# Light absorption by a Dirac sheet, with and without a gap

The model is a suspended, undoped sheet of gapped graphene at zero temperature. Its electrons are independent, so excitons are absent. Near the valley $\tau=\pm1$ they obey

$$H_\tau=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\frac D2\,\sigma_z ,$$

where $\mathbf k$ is measured from the valley point, $v$ is the Dirac speed and $D\ge 0$ will turn out to be the full gap. These bands are taken to extend to all energies. There are two spins and two valleys, which gives four copies. Light of photon energy $E=\hbar\omega$ arrives at normal incidence, linearly polarised along $x$. Complex amplitudes carry the factor $e^{-i\omega t}$, the electron charge is $-e$, and $\alpha=e^2/(4\pi\epsilon_0\hbar c)$ in SI units.

The route has six steps: from conductivity to absorption, then the strength of a transition, the number of transitions, the absorbed power, the reactive response, and a numerical case. At each stop, write down your prediction before you read the solution.

## Problem 1: From conductivity to absorption

A sheet of negligible thickness in the model, with vacuum on both sides, carries the surface current $\sigma\mathcal E$, where $\mathcal E$ is the field in the sheet. Find the absorbed fraction $A$ of the incident power in terms of $s=\sigma/(\epsilon_0c)$.

**Stop and predict.** If $s$ is small, is $A$ proportional to $s$ or to $s^2$?

### Solution

Let the incident amplitude be 1, the reflected one $\rho$ and the transmitted one $t$. The tangential electric field is continuous:

$$1+\rho=t .$$

The magnetic field of a plane wave in vacuum has the magnitude $\epsilon_0c$ times the electric field, and the reflected wave enters with the opposite sign. The jump of the magnetic field equals the surface current:

$$\epsilon_0c\,(1-\rho-t)=\sigma t .$$

Inserting $\rho=t-1$ gives $2-2t=st$, hence

$$t=\frac1{1+s/2},\qquad \rho=-\frac{s/2}{1+s/2}.$$

The absorbed fraction is what neither wave carries away:

$$A=1-|t|^2-|\rho|^2=\frac{|1+s/2|^2-1-|s|^2/4}{|1+s/2|^2}=\frac{\operatorname{Re}s}{|1+s/2|^2}.$$

To first order in $s$, therefore, $A=\operatorname{Re}s$. The absorption is linear in the conductivity, and the imaginary part of $s$ first enters through the denominator.

The task is now to find $\operatorname{Re}\sigma$.

## Problem 2: How strong is one transition?

Find the two band energies. Then find $M=|\langle c|\sigma_x|v\rangle|^2$ between the valence state $|v\rangle$ and the conduction state $|c\rangle$ at the same $\mathbf k$, and average it over the direction of $\mathbf k$.

**Stop and predict.** At a fixed transition energy, does opening a gap raise or lower the average of $M$?

### Solution

Write $H_\tau=u\,\mathbf n\cdot\boldsymbol\sigma$ with a unit vector $\mathbf n$ and

$$u=\sqrt{(\hbar vk)^2+D^2/4},\qquad n_x=\frac{\tau\hbar vk_x}{u}.$$

Since $(\mathbf n\cdot\boldsymbol\sigma)^2=1$, the energies are $\pm u$. Their smallest separation occurs at $k=0$ and equals $D$, which confirms that $D$ is the full gap.

The valence state has $\langle v|\sigma_x|v\rangle=-n_x$. The two states form a complete basis at given $\mathbf k$, and $\sigma_x^2=1$, so

$$1=\langle v|\sigma_x^2|v\rangle=n_x^2+M,\qquad M=1-n_x^2 .$$

The average of $k_x^2$ over direction is $k^2/2$. Hence

$$\overline M=1-\frac{(\hbar vk)^2}{2u^2}=1-\frac{u^2-D^2/4}{2u^2}=\frac12\left(1+\frac{D^2}{4u^2}\right).$$

A photon of energy $E$ connects the bands where $2u=E$. There,

$$\overline M=\frac12\left[1+\left(\frac DE\right)^2\right].$$

The gap raises the average. The reason is visible in $\mathbf n$: the gap term tilts this vector out of the plane, which reduces $n_x^2$ and leaves more of $\sigma_x$ to connect the two bands.

## Problem 3: How many transitions are available?

Find $J(E)$, the number of vertical transitions per area and per unit of transition energy, with all four copies included.

**Stop and predict.** For a fixed $E>D$, does the gap make $J(E)$ smaller?

### Solution

Count first the transitions with energy below $E$. They fill a disc in $\mathbf k$ space whose radius follows from $2u=E$:

$$k_E^2=\frac{E^2-D^2}{4\hbar^2v^2}.$$

The density of $\mathbf k$ points per area of the sheet is $1/(2\pi)^2$. With four copies,

$$N(E)=4\,\frac{\pi k_E^2}{(2\pi)^2}=\frac{E^2-D^2}{4\pi\hbar^2v^2}.$$

Differentiation gives, for $E>D$,

$$J(E)=\frac{dN}{dE}=\frac{E}{2\pi\hbar^2v^2},$$

while $J=0$ for $E<D$.

The gap lowers the total count $N(E)$ by an amount that does not depend on $E$. It therefore drops out of the derivative: above the threshold, $J(E)$ has the same value with and without the gap. The change in absorption must come from $\overline M$ alone.

## Problem 4: The absorbed power and its universal value

Let the field in the sheet be $\mathcal E_0\cos\omega t$. Use Fermi's golden rule to find the absorbed power per area, then $\operatorname{Re}\sigma$, and finally the absorption to first order in $\alpha$.

**Stop and predict.** The coupling to light contains $v$, and so does $J$. Which power of $v$ will remain in the answer?

### Solution

A field enters through $\hbar\mathbf k\to\hbar\mathbf k+e\mathbf a$, with the vector potential $\mathbf a$ along $x$ and $\mathcal E=-\partial a/\partial t$. Thus $a=-(\mathcal E_0/\omega)\sin\omega t$, and the perturbation is

$$H'=ev\tau\sigma_x a=-\frac{ev\tau\mathcal E_0}{\omega}\,\sigma_x\sin\omega t .$$

The part of $\sin\omega t$ that varies as $e^{-i\omega t}$ has magnitude $1/2$. It drives absorption with the squared matrix element $(ev\mathcal E_0/2\omega)^2M$. At normal incidence the field is uniform over the sheet, so $\mathbf k$ is conserved. The valence band is full and the conduction band is empty, so every vertical transition is allowed and there is no stimulated emission.

The golden rule gives the transition rate per area:

$$\Gamma=\frac{2\pi}{\hbar}\left(\frac{ev\mathcal E_0}{2\omega}\right)^2\overline M\,J(E).$$

Each transition takes up the energy $E$. Insert $\omega=E/\hbar$ and the results for $\overline M$ and $J$:

$$P=E\,\Gamma
=E\,\frac{2\pi}{\hbar}\,\frac{e^2v^2\hbar^2\mathcal E_0^2}{4E^2}\,
\frac12\left[1+\left(\frac DE\right)^2\right]\frac{E}{2\pi\hbar^2v^2}
=\frac{e^2\mathcal E_0^2}{8\hbar}\left[1+\left(\frac DE\right)^2\right].$$

The same power, averaged over a period, is $P=\tfrac12\operatorname{Re}\sigma\,\mathcal E_0^2$. Comparison yields

$$\operatorname{Re}\sigma=\frac{e^2}{4\hbar}\left[1+\left(\frac DE\right)^2\right],\qquad E>D,$$

and $\operatorname{Re}\sigma=0$ for $0<E<D$. The speed has cancelled: the coupling supplies $v^2$ and the density of transitions supplies $1/v^2$.

Now use Problem 1. Because

$$\frac{e^2}{4\hbar\epsilon_0c}=\pi\alpha,$$

the absorption to first order in $\alpha$, at fixed $D/E<1$, is

$$\boxed{A_1=\pi\alpha\left[1+\left(\frac DE\right)^2\right],\qquad E>D.}$$

For $D=0$ this becomes $\pi\alpha$, or 2.29 %, at every photon energy $E>0$. Neither the speed nor the photon energy remains, and this is the sense in which the absorption of the gapless model is universal. With a gap, the bracket falls from 2 as $E$ approaches $D$ from above towards 1 as $E$ grows.

## Problem 5: What does the first-order formula leave out?

The formula of Problem 1 also contains $\operatorname{Im}\sigma$. Find it for $E>D>0$, and write down the absorption of the model sheet without expanding in $\alpha$.

**Stop and predict.** Photons of energy $E>D$ are absorbed. Does the sheet also have a reactive response at that energy?

### Solution

Set $r=D/E$ and $\sigma_0=e^2/(4\hbar)$. Three properties are needed.

- The two valleys are exchanged by time reversal, since $H_{-\tau}(-\mathbf k)=H_\tau(\mathbf k)^*$. Their Hall currents cancel, and a scalar $\sigma$ describes the sheet.
- The full valence band is separated from the empty band by a gap, so $\sigma$ has no free-carrier pole at zero frequency.
- The response is causal, and $\sigma$ tends to the real constant $\sigma_0$ at high frequency.

Under these conditions the Kramers–Kronig relation reads, with $x$ the ratio of the integration energy to $E$,

$$\operatorname{Im}\sigma(E)=-\frac2\pi\,\mathrm P\!\!\int_0^\infty\frac{\operatorname{Re}\sigma(xE)}{x^2-1}\,dx .$$

Here $\operatorname{Re}\sigma(xE)/\sigma_0$ is zero for $x<r$ and $1+r^2/x^2$ for $x>r$. The principal value of $\int_0^\infty dx/(x^2-1)$ vanishes, so the constant $1+r^2$ may be subtracted from this function. That removes the singularity at $x=1$.

Below $x=r$ the subtracted integrand is $(1+r^2)/(1-x^2)$. Above it, the integrand is

$$\frac{r^2/x^2-r^2}{x^2-1}=-\frac{r^2}{x^2}.$$

The two pieces integrate to $(1+r^2)\operatorname{artanh}r$ and $-r$. Hence

$$\frac{\operatorname{Im}\sigma}{\sigma_0}=G=-\frac2\pi\left[(1+r^2)\operatorname{artanh}r-r\right].$$

For $0<r<1$ one has $\operatorname{artanh}r>r$, so $G$ is negative and the sheet does respond reactively. With $F=1+r^2$, Problem 1 gives

$$A=\frac{\pi\alpha F}{(1+\pi\alpha F/2)^2+(\pi\alpha G/2)^2}.$$

The denominator exceeds 1, so $A$ lies below the first-order value $A_1=\pi\alpha F$. The physical content of the denominator is the factor $|t|^2$: the field in the sheet is weaker than the incident field.

## Problem 6: Gapped graphene in the mid-infrared

Take $D=$ 50 meV and $E=$ 200 meV.

1. Find the first-order absorption and the part of it that is due to the gap.
2. Compare it with the unexpanded sheet formula.
3. Find the photon energy at which the relative gap correction has fallen to 0.01.

**Stop and predict.** The photon energy is several times the gap. Estimate the correction from the square of $D/E$ before you calculate.

### Solution

**1. First-order absorption.** The photon energy exceeds the gap, so the boxed formula applies. The ratio is $D/E=$ 0.250, and its square is 0.0625. The bracket becomes 1.062, and

$$A_1=\pi\alpha\left[1+\left(\frac DE\right)^2\right]$$

gives 2.44 %. The gapless sheet has $\pi\alpha=$ 2.29 %. The gap therefore adds 0.143 percentage points.

A useful check concerns the meaning of $D$. If $D$ were mistaken for half the gap, $2D$ would replace $D$ in the bracket and the correction would come out four times too large.

**2. Unexpanded sheet formula.** For this ratio, $G=$ −0.0136. Together with $F$ it gives $A=$ 2.38 %. This lies below the first-order result by 2.39 % of that result. The difference comes from the weakened field in the sheet.

For a like-for-like comparison, set $F=1$ and $G=0$ in the same formula. The gapless sheet then absorbs 2.24 %, so the gap still raises the absorption when the expansion in $\alpha$ is dropped.

**3. Fading of the correction.** The relative correction in $A_1$ is $(D/E)^2$. Setting it equal to $\eta$ gives

$$E=\frac{D}{\sqrt\eta}.$$

With $\eta=$ 0.01, the photon energy is 500 meV.

The absorption of the gapped sheet falls from twice the gapless value at the threshold towards the gapless value as the photon energy grows. The plot shows $A_1$ against $E$ with the gap held at $D=$ 50 meV, together with the constant $\pi\alpha$ of the gapless sheet. The energy axis begins at $E=D$, where the curve gives the limit from above; below it the gapped sheet does not absorb.

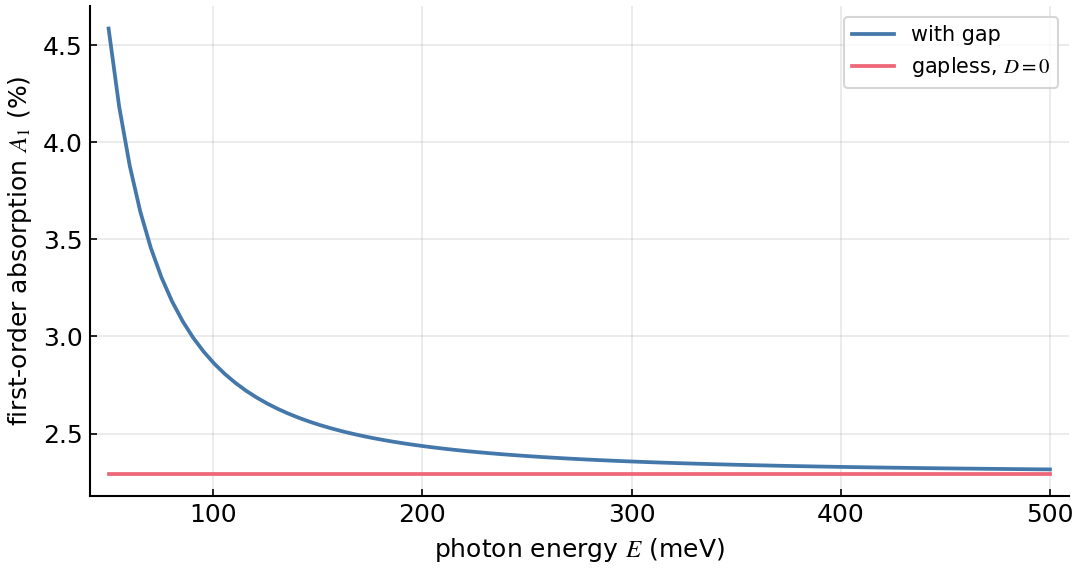

For the stated setting, the first-order answer is **2.44 % absorption at normal incidence**, for independent electrons in an undoped, suspended Dirac sheet at zero temperature.